\section{The Lindemann shape behind the apparent activation energy}

Let $\mathrm{PH_3}$, dilute in $\mathrm{H_2}$, decompose in the gas phase with the unimolecular rate constant $k_{\mathrm{uni}}$. The collision partner is $\mathrm{H_2}$, and the gas is ideal, so $[M]=P/RT$. With the low-pressure limit $k_0[M]$ and the high-pressure limit $k_\infty$, define
\begin{equation}
x=\frac{k_0[M]}{k_\infty},\qquad
k_{\mathrm{uni}}=k_\infty\,\frac{x}{1+x}\,F(x,T).
\label{eq:shape}
\end{equation}
Every activation energy is defined by $E=RT^2\,d\ln k/dT$; $E_{\mathrm{low}}$ belongs to $k_0$ and $E_\infty$ to $k_\infty$. The Lindemann mechanism assumes $F=1$. The local order is then $n_L=1/(1+x)$, and at fixed pressure
\begin{equation}
E_L=E_\infty-n_L(E_\infty-E_{\mathrm{low}})-n_LRT .
\label{eq:lind}
\end{equation}
At fixed $[M]$ the last term is absent.

\subsection*{Where the assumption enters}

At fixed pressure $[M]\propto 1/T$, hence
\begin{equation}
RT^2\frac{d\ln x}{dT}=-(E_\infty-E_{\mathrm{low}}+RT).
\label{eq:x}
\end{equation}
Differentiating \eqref{eq:shape} for general $F$ gives
\begin{equation}
E_{\mathrm{app}}=E_\infty-n(E_\infty-E_{\mathrm{low}}+RT)
+RT^2\left(\frac{\partial\ln F}{\partial T}\right)_x,
\label{eq:general}
\end{equation}
where
\begin{equation}
n=\left(\frac{\partial\ln k_{\mathrm{uni}}}{\partial\ln[M]}\right)_T
=\frac{1}{1+x}+s,\qquad
s=\left(\frac{\partial\ln F}{\partial\ln x}\right)_T .
\end{equation}
Setting $F=1$ therefore does two things: it replaces $n$ by $n_L$, and it removes the explicit temperature dependence of the shape. If $F$ depends on $x$ alone, the link between $E_{\mathrm{app}}$ and the true local order $n$ survives unchanged.

\subsection*{The correction}

Take the symmetric Troe form with an exponential centre factor,
\begin{equation}
\ln F=\frac{\ln F_c}{1+L^2},\qquad L=\log_{10}x,\qquad F_c=e^{-T/T^*}.
\end{equation}
Since $dL/d\ln x=1/\ln 10$,
\begin{equation}
s=\frac{2L}{\ln 10\,(1+L^2)^2}\,\frac{T}{T^*}.
\end{equation}
Subtracting \eqref{eq:lind} from \eqref{eq:general} yields
\begin{equation}
E_{\mathrm{app}}-E_L=
-s(E_\infty-E_{\mathrm{low}}+RT)-\frac{RT^2}{T^*(1+L^2)} .
\label{eq:corr}
\end{equation}
Because $\ln F$ is linear in $\ln F_c$, the correction of first order in $\ln F_c$ is the whole correction for this shape. Both terms vanish as $x\to0$ and as $x\to\infty$.

\subsection*{Size in a doping model}

Consider 900 K and 10 kPa. The model assumes $k_\infty=A_\infty e^{-E_\infty/RT}$ and $k_0=A_0e^{-E_{\mathrm{low}}/RT}$, with these assumed parameters:
\begin{itemize}
\item $E_\infty$ = 300 kJ/mol and $E_{\mathrm{low}}$ = 270 kJ/mol;
\item $A_\infty$ = 10¹⁴ s$^{-1}$ and $A_0$ = 10¹¹ m$^3$ mol$^{-1}$ s$^{-1}$;
\item $T^*$ = 1500 K.
\end{itemize}
They give $x$ = 0.0736, $n_L$ = 0.931 and $n$ = 0.818. The Lindemann value is $E_L$ = 265.1 kJ/mol.

The first term of \eqref{eq:corr}, from the changed order, is 4.24 kJ/mol. The second, from the temperature-dependent shape, is -1.97 kJ/mol. They partly cancel, leaving a correction of 2.28 kJ/mol and $E_{\mathrm{app}}$ = 267.4 kJ/mol.

The changed order and the temperature-dependent shape oppose each other below $x=1$ and act in the same direction above it. Both terms of \eqref{eq:corr} and their sum are plotted against pressure at 900 K, with the other model parameters as listed. The sum turns negative before $x=1$ is reached, so the Lindemann value, too low at 10 kPa, becomes too high at larger pressures.

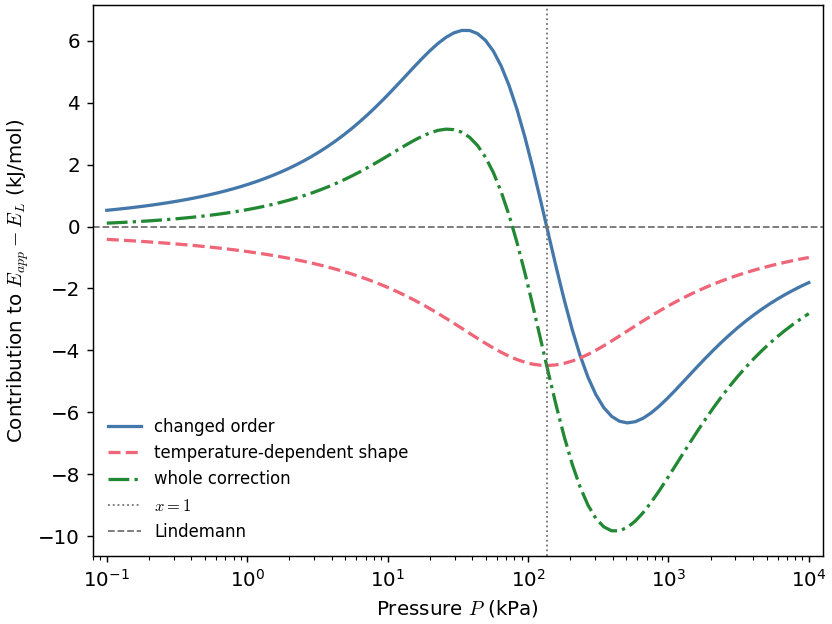

If the true order $n$ is inserted in place of $n_L$, the first term is already included and the second alone remains to be added. These values belong to the model with its assumed parameters.